# Equilibration of a donor electron in a $^{29}$Si spin bath: a worked problem

## Problem

**Model.** The electron of a phosphorus donor is a spin 1/2 with operators $S_\alpha=\sigma_\alpha/2$, where $\sigma_\alpha$ are the Pauli matrices. The bath consists of $N$ nuclei of $^{29}$Si, each modelled as a spin 1/2 whose operator $I_k^z$ has eigenvalues $m_k=\pm1/2$. A microwave field drives the electron. We work in the frame rotating with the drive and take the Hamiltonian to be

$$H=h\Big[f_R\,S_x+\Big(\delta+\sum_{k=1}^{N}a_kI_k^z\Big)S_z\Big].\tag{1}$$

Here $h=2\pi\hbar$ is Planck's constant. The Rabi frequency $f_R$, the detuning $\delta$ and the hyperfine couplings $a_k$ are ordinary frequencies. The model has no nuclear spin flips and no further environment. The $^{31}$P nucleus is held fixed, and its hyperfine shift is part of $\delta$.

**Data.** All four parameters below are assumed, so the numerical results belong to this model.

| Parameter | Assumed value |
|---|---|
| Number of nuclei $N$ | 7 |
| Smallest coupling $a$, with $a_k=2^{k-1}a$ | 10 kHz |
| Rabi frequency $f_R$ | 500 kHz |
| Detuning $\delta=a/4$ | 2.5 kHz |

At $t=0$ the electron points along $+z$ and every nucleus points along $+x$.

**Definitions.** Consider a finite-dimensional system with a time-independent Hamiltonian, energies $E_n$ and eigenstates $|n\rangle$. Its pure state $\rho(t)=|\psi(t)\rangle\langle\psi(t)|$ evolves as

$$|\psi(t)\rangle=\sum_n c_n e^{-iE_nt/\hbar}|n\rangle,\qquad p_n=|c_n|^2 .$$

The dephased state and the effective dimension are

$$\omega=\sum_n p_n|n\rangle\langle n|,\qquad d_{\rm eff}=\frac{1}{\sum_n p_n^2}.$$

A subsystem $S$ of dimension $d_S$ has the reduced states $\rho_S(t)$ and $\omega_S$, obtained by tracing out the bath. Their trace distance is $D(t)=\tfrac12\operatorname{tr}|\rho_S(t)-\omega_S|$. An overbar denotes the infinite-time average, $\overline{X}=\lim_{T\to\infty}T^{-1}\int_0^T X(t)\,dt$. The norm $\|A\|$ is the largest singular value of $A$. The time variance of an expectation value is

$$V(A)=\overline{\big|\operatorname{tr}A\rho(t)-\operatorname{tr}A\omega\big|^2}.$$

The Hamiltonian has *non-degenerate gaps* if, for $m\neq n$,

$$E_m-E_n=E_{m'}-E_{n'}\quad\Longrightarrow\quad m=m',\ n=n'.\tag{2}$$

**Tasks.**

(a) Derive upper bounds on $V(A)$ and $\overline D$ from condition (2).

(b) Diagonalise (1) and show that the bounds apply to the electron.

(c) Evaluate $d_{\rm eff}$ and both bounds. Bound the fraction of time for which $D\ge\varepsilon$, with $\varepsilon$ = 0.25. Find a number of nuclei that guarantees $\overline D$ < 0.01.

(d) Solve the electron's motion and compare its fluctuations with the bounds.

(e) Set $\delta=0$ and show that condition (2) cannot be dropped.

## Solution

### (a) The two bounds

**Expectation values.** Condition (2) excludes degenerate levels: if $E_m=E_n$ with $m\ne n$, the pairs $(m,n)$ and $(n,m)$ would have the same gap. Every off-diagonal element of $\rho(t)$ in the energy basis therefore oscillates and averages to zero, which gives $\overline\rho=\omega$. For any operator $A$, Hermitian or not,

$$\operatorname{tr}A\rho(t)-\operatorname{tr}A\omega=\sum_{m\ne n}c_m^*c_nA_{mn}\,e^{i(E_m-E_n)t/\hbar}.$$

The squared modulus is a double sum over pairs $(m,n)$ and $(m',n')$. Each term oscillates at the difference of the two gaps, and it survives the time average when those gaps are equal. By (2) the two pairs then coincide, so

$$V(A)=\sum_{m\ne n}p_mp_n|A_{mn}|^2 .$$

Now use $p_mp_n\le(p_m^2+p_n^2)/2$ and add the non-negative terms with $m=n$:

$$V(A)\le\frac12\sum_n p_n^2\Big[(AA^\dagger)_{nn}+(A^\dagger A)_{nn}\Big].$$

Each diagonal element in the bracket is at most $\|A\|^2$. Hence

$$\boxed{V(A)\le\frac{\|A\|^2}{d_{\rm eff}}}\tag{3}$$

**The reduced state.** To pass from expectation values to the whole state of $S$, choose a basis $|l\rangle$ with $l=0,\dots,d_S-1$ and define the $d_S^2$ unitary operators

$$U_{\mu\nu}|l\rangle=e^{2\pi i\nu l/d_S}\,|(l+\mu)\bmod d_S\rangle,\qquad \mu,\nu=0,\dots,d_S-1 .$$

The trace $\operatorname{tr}(U_{\mu\nu}^\dagger U_{\mu'\nu'})$ vanishes for $\mu\ne\mu'$, because the product has no diagonal elements. For $\mu=\mu'$ and $\nu\ne\nu'$ it is a vanishing sum of roots of unity, and for equal indices it is $d_S$. These operators thus form an orthogonal basis, in which the Hermitian difference $Y=\rho_S(t)-\omega_S$ satisfies

$$\operatorname{tr}Y^2=\frac1{d_S}\sum_{\mu,\nu}\big|\operatorname{tr}U_{\mu\nu}Y\big|^2 .$$

Let $y_l$ be the eigenvalues of $Y$. The Cauchy–Schwarz inequality gives

$$D^2=\frac14\Big(\sum_l|y_l|\Big)^2\le\frac{d_S}{4}\operatorname{tr}Y^2=\frac14\sum_{\mu,\nu}\big|\operatorname{tr}U_{\mu\nu}Y\big|^2 .$$

The time average of each term in the last sum is $V(U_{\mu\nu}\otimes 1)$. A unitary operator has norm 1, so (3) limits each of the $d_S^2$ terms to $1/d_{\rm eff}$. Since a mean cannot exceed the root mean square,

$$\boxed{\overline D\le\sqrt{\overline{D^2}}\le\frac12\sqrt{\frac{d_S^2}{d_{\rm eff}}}}\tag{4}$$

If $D\ge\varepsilon$ during a fraction $\phi$ of the time, then $\overline{D^2}\ge\phi\,\varepsilon^2$, and therefore

$$\phi\le\frac{d_S^2}{4\,d_{\rm eff}\,\varepsilon^2}.\tag{5}$$

The premises of (3)–(5) are a finite dimension, a pure initial state, a time-independent Hamiltonian and condition (2).

### (b) Spectrum and gap condition

Every $I_k^z$ commutes with $H$. Label the $M=2^N$ nuclear configurations $|j\rangle$ by the binary number $j=\sum_k2^{k-1}(m_k+\tfrac12)$, which runs from 0 to $M-1$. Here $M$ = 128. In configuration $j$ the electron has the detuning

$$\Delta_j=\delta+a\Big(j-\frac{M-1}{2}\Big),$$

which ranges from −632.5 kHz to 637.5 kHz. The corresponding block of $H$ is $\tfrac12hf_j\,\mathbf n_j\cdot\boldsymbol\sigma$, with $\mathbf n_j=(\sin\theta_j,0,\cos\theta_j)$ and

$$f_j=\sqrt{f_R^2+\Delta_j^2},\qquad\sin\theta_j=\frac{f_R}{f_j},\qquad\cos\theta_j=\frac{\Delta_j}{f_j}.$$

The eigenstates $|j,s\rangle$ have the electron parallel ($s=+1$) or antiparallel ($s=-1$) to $\mathbf n_j$, and their energies are $s\,hf_j/2$.

For $\delta=a/4$ we have $\Delta_j=(4j-2M+3)\,a/4$. The moduli $|\Delta_j|$ then run through $a/4,\,3a/4,\dots,(2M-1)a/4$, each occurring once. All $f_j$ are therefore distinct. They lie between 500 kHz and $f_{\max}$ = 810 kHz.

The spectrum is symmetric about zero, so $H$ itself violates (2): the gap from $(j',+)$ to $(j,+)$ equals the gap from $(j,-)$ to $(j',-)$. We remove these coincidences with an auxiliary bath operator,

$$K=h\Lambda\sum_j2^j\,|j\rangle\langle j|,\qquad\Lambda>2f_{\max}.$$

Any $\Lambda$ above 1.620 MHz will serve. Because $K$ commutes with $H$,

$$e^{-i(H+K)t/\hbar}=e^{-iKt/\hbar}\,e^{-iHt/\hbar}.$$

The first factor is a unitary on the bath and drops out of the partial trace. Thus $H$ and $H+K$ give the same $\rho_S(t)$. They also share the eigenstates $|j,s\rangle$, the populations and $d_{\rm eff}$.

The gaps of $H+K$, divided by $h$, are

$$\Lambda\,(2^j-2^{j'})+\tfrac12\,(sf_j-s'f_{j'}).$$

The second term has modulus at most $f_{\max}<\Lambda/2$. Two equal gaps must therefore have the same integer $2^j-2^{j'}$, which leaves two cases.

- If the integer is nonzero, its sign and binary digits fix $j$ and $j'$. The four values $(\pm f_j\pm f_{j'})/2$ differ from one another because $f_j$ and $f_{j'}$ are positive and unequal, so $s$ and $s'$ are fixed too.
- If the integer is zero, then $j=j'$ and $s'=-s$. The gap is $s\,hf_j$, which fixes $s$ and $j$ because the $f_j$ are distinct.

Hence $H+K$ satisfies (2). The bounds hold for the electron's reduced state and for every electron observable under the original Hamiltonian (1).

### (c) Numbers

The initial bath state has amplitude $M^{-1/2}$ on each configuration. An electron along $+z$ has probability $(1+s\cos\theta_j)/2$ of being found along $s\,\mathbf n_j$. The populations are therefore

$$p_{j,s}=\frac{1+s\cos\theta_j}{2M},\qquad p_{j,+}^2+p_{j,-}^2=\frac{1+\cos^2\theta_j}{2M^2}.$$

Write $\langle x\rangle=M^{-1}\sum_jx_j$ for the mean over configurations. Summing over $j$ gives

$$d_{\rm eff}=\frac{2M}{1+C},\qquad C=\langle\cos^2\theta\rangle=\frac1M\sum_j\frac{\Delta_j^2}{f_R^2+\Delta_j^2}.\tag{6}$$

Each term of $C$ is a ratio of squared frequencies, so the units cancel. The sum gives $C$ = 0.291, and $d_{\rm eff}$ = 198 out of a total dimension of 256. With $d_S=2$ and $\|\sigma_\alpha\|=1$ the results are:

- From (3), each polarisation component has $V(\sigma_\alpha)\le1/d_{\rm eff}$ = 0.00504.
- From (4), the mean trace distance obeys $\overline D\le d_{\rm eff}^{-1/2}$ = 0.0710.
- From (5), the electron is at a distance of 0.25 or more from $\omega_S$ for at most 8.07 % of the time.

Since $C<1$, equation (6) gives $d_{\rm eff}>2^N$ and so $\overline D<2^{-N/2}$. The argument holds for any couplings that keep the $f_j$ distinct. For such a bath, $N$ = 14 nuclei guarantee $\overline D$ < 0.01.

### (d) Comparison with the motion

The nuclear configurations are orthogonal, so tracing out the bath averages the electron state over $j$. Write $\rho_S=(1+\mathbf r\cdot\boldsymbol\sigma)/2$. In configuration $j$ the Bloch vector starts along $+z$ and precesses about $\mathbf n_j$ at the frequency $f_j$. The mean of these rotations is

$$\begin{aligned}r_x(t)&=\big\langle\sin\theta\cos\theta\,(1-\cos2\pi ft)\big\rangle,\\ r_y(t)&=-\big\langle\sin\theta\,\sin2\pi ft\big\rangle,\\ r_z(t)&=\big\langle\cos^2\theta+\sin^2\theta\,\cos2\pi ft\big\rangle.\end{aligned}\tag{7}$$

The constant terms form the Bloch vector of $\omega_S$: $\overline{r_x}$ = 0.00190, $\overline{r_y}=0$ and $\overline{r_z}=C$. The matrix $\rho_S-\omega_S$ has eigenvalues $\pm|\mathbf r-\overline{\mathbf r}|/2$, so $D=|\mathbf r-\overline{\mathbf r}|/2$. Evaluating (7) gives the following values.

| $t$ (µs) | $r_z$ | $D$ |
|---|---|---|
| 0 | 1 | 0.355 |
| 1 | −0.238 | 0.332 |
| 10 | 0.425 | 0.0861 |
| 100 | 0.332 | 0.0280 |
| 1000 | 0.218 | 0.0385 |

The initial distance is 5.0 times the bound on $\overline D$. Inequality (4) restricts the time average and allows such values at individual instants.

Oscillations at distinct frequencies are uncorrelated in the time average, and each squared sine or cosine averages to 1/2. From (7),

$$V(\sigma_x)=\frac{\langle\sin^2\theta\cos^2\theta\rangle}{2M},\qquad V(\sigma_y)=\frac{\langle\sin^2\theta\rangle}{2M},\qquad V(\sigma_z)=\frac{\langle\sin^4\theta\rangle}{2M}.$$

The three variances add up to $\langle\sin^2\theta\rangle/M=(1-C)/M$. Their sum is also $4\overline{D^2}$, so

$$\sqrt{\overline{D^2}}=\frac12\sqrt{\frac{1-C}{M}}.\tag{8}$$

| Quantity | From the motion | Bound |
|---|---|---|
| $V(\sigma_x)$ | 6.45 × 10⁻⁴ | 0.00504 |
| $V(\sigma_y)$ | 0.00277 | 0.00504 |
| $V(\sigma_z)$ | 0.00213 | 0.00504 |
| Root mean square of $D$ | 0.0372 | 0.0710 |

All four values lie below their bounds. The ratio of (8) to the bound (4) is $\sqrt{(1-C)/[2(1+C)]}$, here 0.524. At fixed $C$, the root-mean-square distance and its bound therefore both scale as $2^{-N/2}$.

Evaluating the motion (7) as a function of time shows how $D(t)$ approaches the level (8), here for $N$ = 7, $a$ = 10 kHz, $f_R$ = 500 kHz and $\delta$ = 2.5 kHz. The distance starts at 0.355, far above the bound of 0.0710 on its time average, and falls as the precessions in the different nuclear configurations get out of step. At late times it does not vanish but fluctuates on the scale of its root mean square, 0.0372; the curve only samples these fast fluctuations.

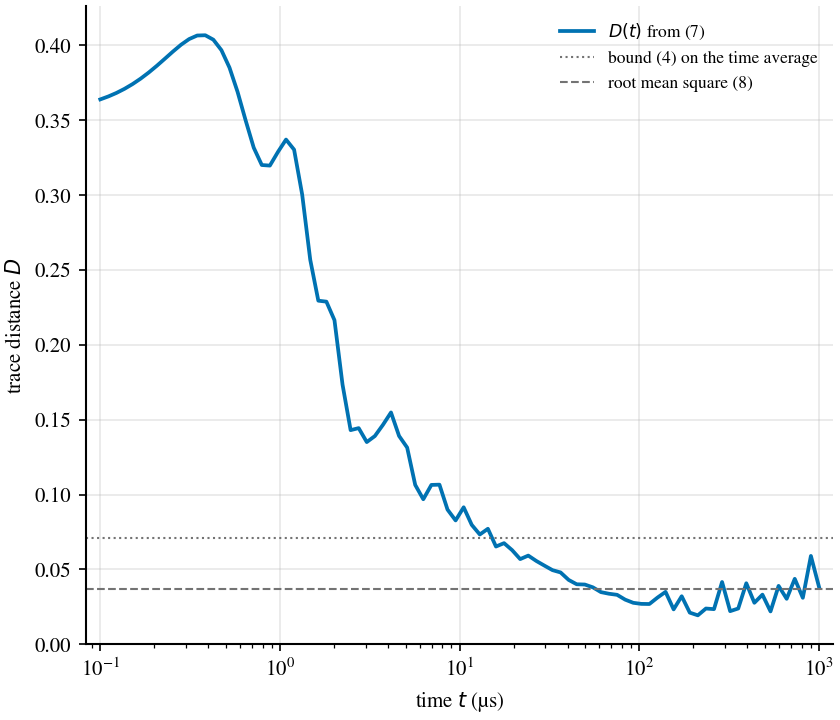

The averages above remove beats between pairs of frequencies. Over a finite window $T$, a beat $\cos2\pi gt$ with $g=|f_j-f_{j'}|$ averages to $\sin(2\pi gT)/(2\pi gT)$. The $|\Delta_j|$ are equally spaced and $f_j$ is a convex, increasing function of $|\Delta_j|$, so the slowest beat comes from the two lowest frequencies:

$$g_{\min}=\sqrt{f_R^2+(3a/4)^2}-\sqrt{f_R^2+(a/4)^2}.$$

This gives $g_{\min}$ = 50.0 Hz. A window long compared with $1/g_{\min}$ = 20.0 ms suppresses every beat, whereas the Rabi period is $1/f_R$ = 2 µs.

### (e) Degenerate gaps at zero detuning

For $\delta=0$ we have $\Delta_{M-1-j}=-\Delta_j$, so the frequencies coincide in pairs. The levels of $H+K$ remain distinct, and (6) still gives its effective dimension, with $C$ replaced by its zero-detuning value $C_0$ = 0.291. Each gap $hf_j$ now occurs twice, however, and $K$ cannot separate the two because it shifts both levels of a block equally.

The two members of a pair add in phase in $r_y$:

$$r_y(t)=-\frac2M\sum_{j=0}^{M/2-1}\sin\theta_j\,\sin2\pi f_jt .$$

The $M/2$ frequencies in this sum are distinct, so

$$V(\sigma_y)=\frac{2}{M^2}\sum_{j=0}^{M/2-1}\sin^2\theta_j=\frac{1-C_0}{M}.$$

This exceeds $1/d_{\rm eff}=(1+C_0)/(2M)$ whenever $C_0<1/3$, a condition that our data meet. The variance is 0.00554, while the right-hand side of (3) is 0.00504. Non-degenerate levels are thus insufficient for (3), and the condition on the gaps cannot be dropped.